Photon limit of height maps from coherent actinic imaging

1. The result and its premises

A coherent image of a mask blank turns surface height into optical phase. Photon counting then limits how well the phase, and with it the height, can be determined. Let one pixel of the blank supply N detected photons on average. For a known pixel amplitude and a known reference field, the limits derived below are

σ_φ ≥ 1/(2√N) and σ_h ≥ λ/(8π√N).

Here σ_φ is the root-mean-square phase error in radians, σ_h is the root-mean-square height error, and λ is the vacuum wavelength. The light strikes the blank at normal incidence.

The derivation uses these premises.

• The light is fully coherent, and the detector counts are independent Poisson variables.
• Within one pixel the multilayer is a flat stack, displaced as a whole by the height h. Its reflected amplitude is known.
• The optics are linear. The pixel's light carries the phase due to its height once at every detector element, and all other light is independent of that height.
• All other light that reaches the detector is known in amplitude and phase. Section 7 relaxes this premise.
• The height is known beforehand to within an interval shorter than λ/2, so that a phase belongs to one height.
• The estimator is locally unbiased, as defined in Section 4.

The number N needs a definition, because a count in an interference pattern cannot be assigned to one of the two beams. N is the mean number of counts that the light of the pixel would give if all other light were blocked. It is summed over all detector elements and all frames, and it includes losses in the optics and the detector.

2. From height to phase

Let z point out of the blank, let k = 2π/λ, and let fields vary in time as exp(−iωt). The incident wave travels towards the blank and is exp(−ikz). With its top surface at z = 0, the stack returns the wave r exp(ikz), where r is its complex reflection coefficient.

Now raise the whole stack by h. In the coordinate z′ = z − h, which moves with the stack, the incident wave is

exp(−ikz) = exp(−ikh) exp(−ikz′).

The stack responds to this wave as it did before, so the reflected wave is

r exp(−ikh) exp(ikz′) = r exp(−2ikh) exp(ikz).

One factor exp(−ikh) comes from the shorter way in and the other from the shorter way out. The height has therefore added the phase

φ = −2kh = −4πh/λ.   (1)

The modulus |r| is unchanged, which agrees with the premise of a known amplitude. A mirror with r = −1 provides a check. Its total field exp(−ikz) − exp(−2ikh) exp(ikz) vanishes at z = h, where the raised surface lies.

Equation (1) is linear. An estimate φ̂ of the phase gives the height estimate ĥ = −λφ̂/(4π), and the errors are related by

σ_h = λσ_φ/(4π).   (2)

The minus sign in (1) fixes whether a phase map shows a bump or a pit. It drops out of the error.

3. From phase to counts

Number the detector elements of all frames by j. Scale the field at each element so that its squared modulus is the mean count there. The field is the sum of two parts:

E_j = a_j exp(iφ) + b_j.   (3)

The first part comes from the pixel under study, and a_j is its value at φ = 0. The second part, b_j, is all other coherent light: a reference beam, the rest of the blank, or both. The mean count is I_j = |E_j|², and the definition of N becomes

N = Σ |a_j|².   (4)

Equation (3) assumes linear optics, in which the pixel's light carries the phase φ of (1) once at every element and all other light is independent of φ. The detector may lie in an image plane or in a diffraction plane, and the illumination may change from frame to frame. Such choices alter the numbers a_j and b_j but not the form of the equation.

4. How well counts can determine a phase

Assume that every I_j is positive at the true phase. The probability P of a set of counts n_j is a product of Poisson probabilities, so

ln P = Σ [n_j ln I_j − I_j − ln(n_j!)].

Let a prime denote the derivative with respect to φ. The derivative of ln P is called the score:

S = Σ (n_j − I_j) I_j′/I_j.

Its mean is zero, because the mean of n_j is I_j. The variance of a Poisson count equals its mean, and variances of independent counts add. The variance of S, called the Fisher information F, is therefore

F = Σ (I_j′/I_j)² I_j = Σ (I_j′)²/I_j.   (5)

An estimator φ̂ is a rule that turns a set of counts into a phase. It is locally unbiased if its mean equals the true phase and changes at unit rate when the true phase changes. The second condition excludes a rule that returns a fixed number whatever the counts are. Such a rule has no scatter, but it does not respond to the height.

Assume that φ̂ has finite variance and that its mean, Σ φ̂P over all sets of counts, can be differentiated term by term. Since P′ = PS, the unit rate means

1 = Σ φ̂P′ = ⟨φ̂S⟩ = ⟨(φ̂ − φ)S⟩.

The last step uses ⟨S⟩ = 0. The Cauchy–Schwarz inequality states that the square of this mean is at most the product of the two mean squares. Hence 1 ≤ σ_φ²F, or

σ_φ ≥ 1/√F.   (6)

This is the Cramér–Rao bound. The remaining task is to find how large F can be.

5. The largest possible information

From (3), the derivative of the field is E_j′ = i a_j exp(iφ). Let a star denote the complex conjugate and define

w_j = E_j* a_j exp(iφ).

Then the derivative of the mean count is

I_j′ = 2 Re(E_j* E_j′) = 2 Re(i w_j) = −2 Im w_j.

The modulus of w_j satisfies |w_j|² = |a_j|² I_j. Splitting this square into its real and imaginary parts gives

(I_j′)² = 4(Im w_j)² = 4|a_j|² I_j − 4(Re w_j)².

Divide by I_j, sum over j, and use (4) and (5):

F = 4N − 4 Σ (Re w_j)²/I_j.   (7)

The subtracted sum cannot be negative. Therefore F ≤ 4N, and (6) gives

σ_φ ≥ 1/(2√N).   (8)

Equation (7) also shows where information is lost. The quantity Re w_j/√I_j is the component of the pixel's field along the total field at element j. A small change of phase turns this component sideways, which leaves the count unchanged to first order. The component at right angles to the total field is turned into the direction of the total field, and there it changes the count. A good measurement places the pixel's field at right angles to the total field.

The factor 2 in (8) has a simple reading. A count of mean I has the standard deviation √I. A small change dA of the field modulus √I changes the mean count by 2√I dA. Setting this equal to √I gives dA = 1/2, whatever the brightness. The pixel's field, collected in one element, has length √N. Turning it by a small angle dφ moves its tip by √N dφ. The angle that produces a movement of 1/2 is 1/(2√N).

6. A measurement that approaches the bound

A lower bound is useful for design if a measurement can come close to it. Combine the pixel's light with a reference beam at a lossless combiner that splits each beam equally between two outputs. Count the photons at both outputs. Let R be the mean number of counts from the reference alone. With θ as the reference phase, the mean counts are

I₊ = (N + R)/2 + √(NR) cos(φ − θ),
I₋ = (N + R)/2 − √(NR) cos(φ − θ).

The sum is N + R at every phase, as a lossless combiner requires. Set θ = φ₀ + π/2, where φ₀ is the expected phase, and write δ = φ − φ₀. Then cos(φ − θ) = sin δ.

The difference D = n₊ − n₋ has the mean 2√(NR) sin δ. Its variance is the sum of the two Poisson variances, N + R. Take the estimator

φ̂ = φ₀ + D/(2√(NR)).

At δ = 0 its mean is φ₀ and changes at unit rate, so it is locally unbiased there. Its variance is

σ_φ² = (N + R)/(4NR) = (1/(4N))(1 + N/R).   (9)

As R/N grows, the variance approaches 1/(4N), and the error approaches the bound (8). The noise of the reference does not spoil the measurement, because the signal grows as √R, just as the reference noise does.

Equation (7) gives the same answer. At δ = 0 the pixel's field and the reference are at right angles, so each output has Re w = N/2 and I = (N + R)/2. The subtracted sum in (7) is 4N²/(N + R). This leaves F = 4NR/(N + R), which is the reciprocal of (9).

The setting of the reference phase matters too. Inserting I₊ and I₋ into (5) for general δ gives

F = 4NR(N + R) cos²δ / [(N + R)² − 4NR sin²δ].   (10)

For a strong reference, R/N → ∞, this tends to 4N cos²δ. The bound on the error is then 1/(2√N |cos δ|). If the working point is off by π/3, the bound doubles. At δ = π/2 the information vanishes, because the counts pass through an extremum there.

If the phase is not known well enough to set φ₀, the reference can be stepped through a full turn. Take four frames with reference phases 0, π/2, π and 3π/2, and number them m = 0 to 3. Share N and R equally among the frames and record the mean counts

I_m = [N + R + 2√(NR) cos(φ − mπ/2)]/4.

In this scheme N and R count photons detected at the recorded element, summed over the four frames. Form the differences

X = n₀ − n₂ and Y = n₁ − n₃.

Their means are √(NR) cos φ and √(NR) sin φ, and each has the variance (N + R)/2. The angle of the point (X, Y) estimates φ. The pixel amplitude scales both means alike and cancels from their angle, so it need not be known. When the scatter of X and Y is small compared with √(NR), first-order error propagation gives

σ_φ² = [(N + R)/2]/(NR) = (1/(2N))(1 + N/R).   (11)

For the same N and R this error is √2 times that of (9). Equation (5) shows that the loss lies in the data and not in the estimator. For a strong reference the four frames give

F → N Σ sin²(φ − mπ/2) = 2N,

since the four squared sines add up to 2 at every φ. Two frames contribute sin²φ each, and the other two contribute cos²φ each.

The two schemes can be combined. Spend a fraction f of the photons on the four-step scheme, and use its result as φ₀ for the two-output scheme. With a strong reference, the mean square of δ is 1/(2fN) to the order of (11). Since cos²δ ≥ 1 − δ², the second stage has a mean information of at least

4N(1 − f)[1 − 1/(2fN)].

With f = 1/√N, both factors after 4N tend to 1 as N grows. A rough first look thus costs a vanishing share of the information in the limit of many photons.

7. The height limit and the photon budget

Insert (8) into (2):

σ_h ≥ λ/(8π√N).   (12)

The factor 8π has two sources. The double passage of the height gives 4π, and the phase limit gives the remaining 2. Solving for N gives the number of photons that a required height error demands:

N ≥ [λ/(8πσ_h)]².   (13)

Halving the height error takes four times as many photons.

Two of the premises can now be relaxed without lowering the bound.

First, the rest of the blank may be unknown. Let the heights and amplitudes of other pixels be estimated from the same counts, and require that φ̂ be locally unbiased with respect to all unknowns. Its mean must then still change at unit rate with φ while the other unknowns keep their true values. This is the condition used in Section 4, so (6), (8) and (12) hold again. The same argument covers an unknown amplitude of the pixel itself.

Second, there may be a background of stray light or dark counts. Let it be Poisson distributed, independent of φ, and of mean d_j. The denominators in (5) become I_j + d_j, while the numerators stay as they were. No term of F grows, so the bound F ≤ 4N remains true.

To connect N with exposure, let Q be the energy per unit area that falls on the blank, summed over all frames. Let the pixel be a square of side s, let its reflectivity be ρ = |r|², and let η be the fraction of its reflected photons that would be counted with all other light blocked. One photon carries the energy hc/λ, where h in the product hc is Planck's constant and c is the speed of light. Then

N = ρηQs²λ/(hc).   (14)

Inserting this into (12) gives

σ_h ≥ [1/(8πs)] √(hcλ/(ρηQ)).   (15)

At fixed Q, ρ and η, halving the pixel side doubles the smallest possible height error. To keep the error while halving the side, the exposure must rise fourfold. At fixed s, Q, ρ and η, the limit scales as √λ and not as λ, because a shorter wavelength also means fewer photons for the same energy.

8. Illustration: a Mo/Be blank mapped at 11.3 nm

Consider a model of a Mo/Be mask blank, mapped at normal incidence with a wavelength of 11.3 nm. The pixel is a square with a side of 20 nm, and the total exposure of the blank is 100 J/m². The reflectivity is assumed to be ρ = 0.6, and the counted fraction is assumed to be η = 0.5. The results below belong to this model.

Step 1: photons. One photon carries 110 eV. The pixel receives 2280 photons on average, and (14) gives N = 683 detected photons.

Step 2: phase. Equation (8) gives a smallest phase error of 0.0191 rad.

Step 3: height. By (2), a phase of one radian corresponds to a height of 0.899 nm. The smallest height error is therefore

σ_h = 0.0172 nm.

Step 4: a finite reference. Let the reference supply 20 times as many counts as the pixel, R = 20N. At its best working point, the two-output scheme has by (9) a height error of 0.0176 nm. The four-step scheme, with the same N and R at its recorded element, has by (11) an error of 0.0249 nm.

As the reference grows stronger, the height error of the two-output scheme falls towards the photon limit, while that of the four-step scheme levels off at √2 times this limit. The plot shows both errors against R/N at a wavelength of 11.3 nm, with N held at 683 detected photons and the two-output scheme at its best working point.

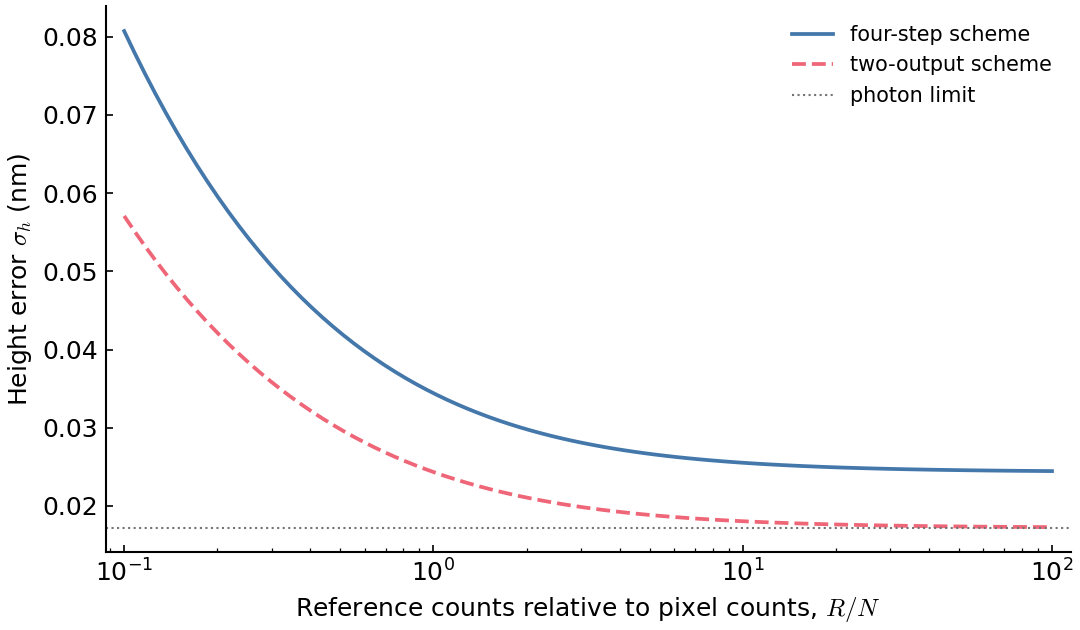

Step 5: a tighter target. For a height error of 0.01 nm, (13) demands at least 2020 detected photons in the pixel. With the same ρ, η and pixel size, the exposure must be at least 296 J/m². This is 2.96 times the exposure assumed at the start, and no processing of the counts by a locally unbiased estimator can reduce it under the stated premises.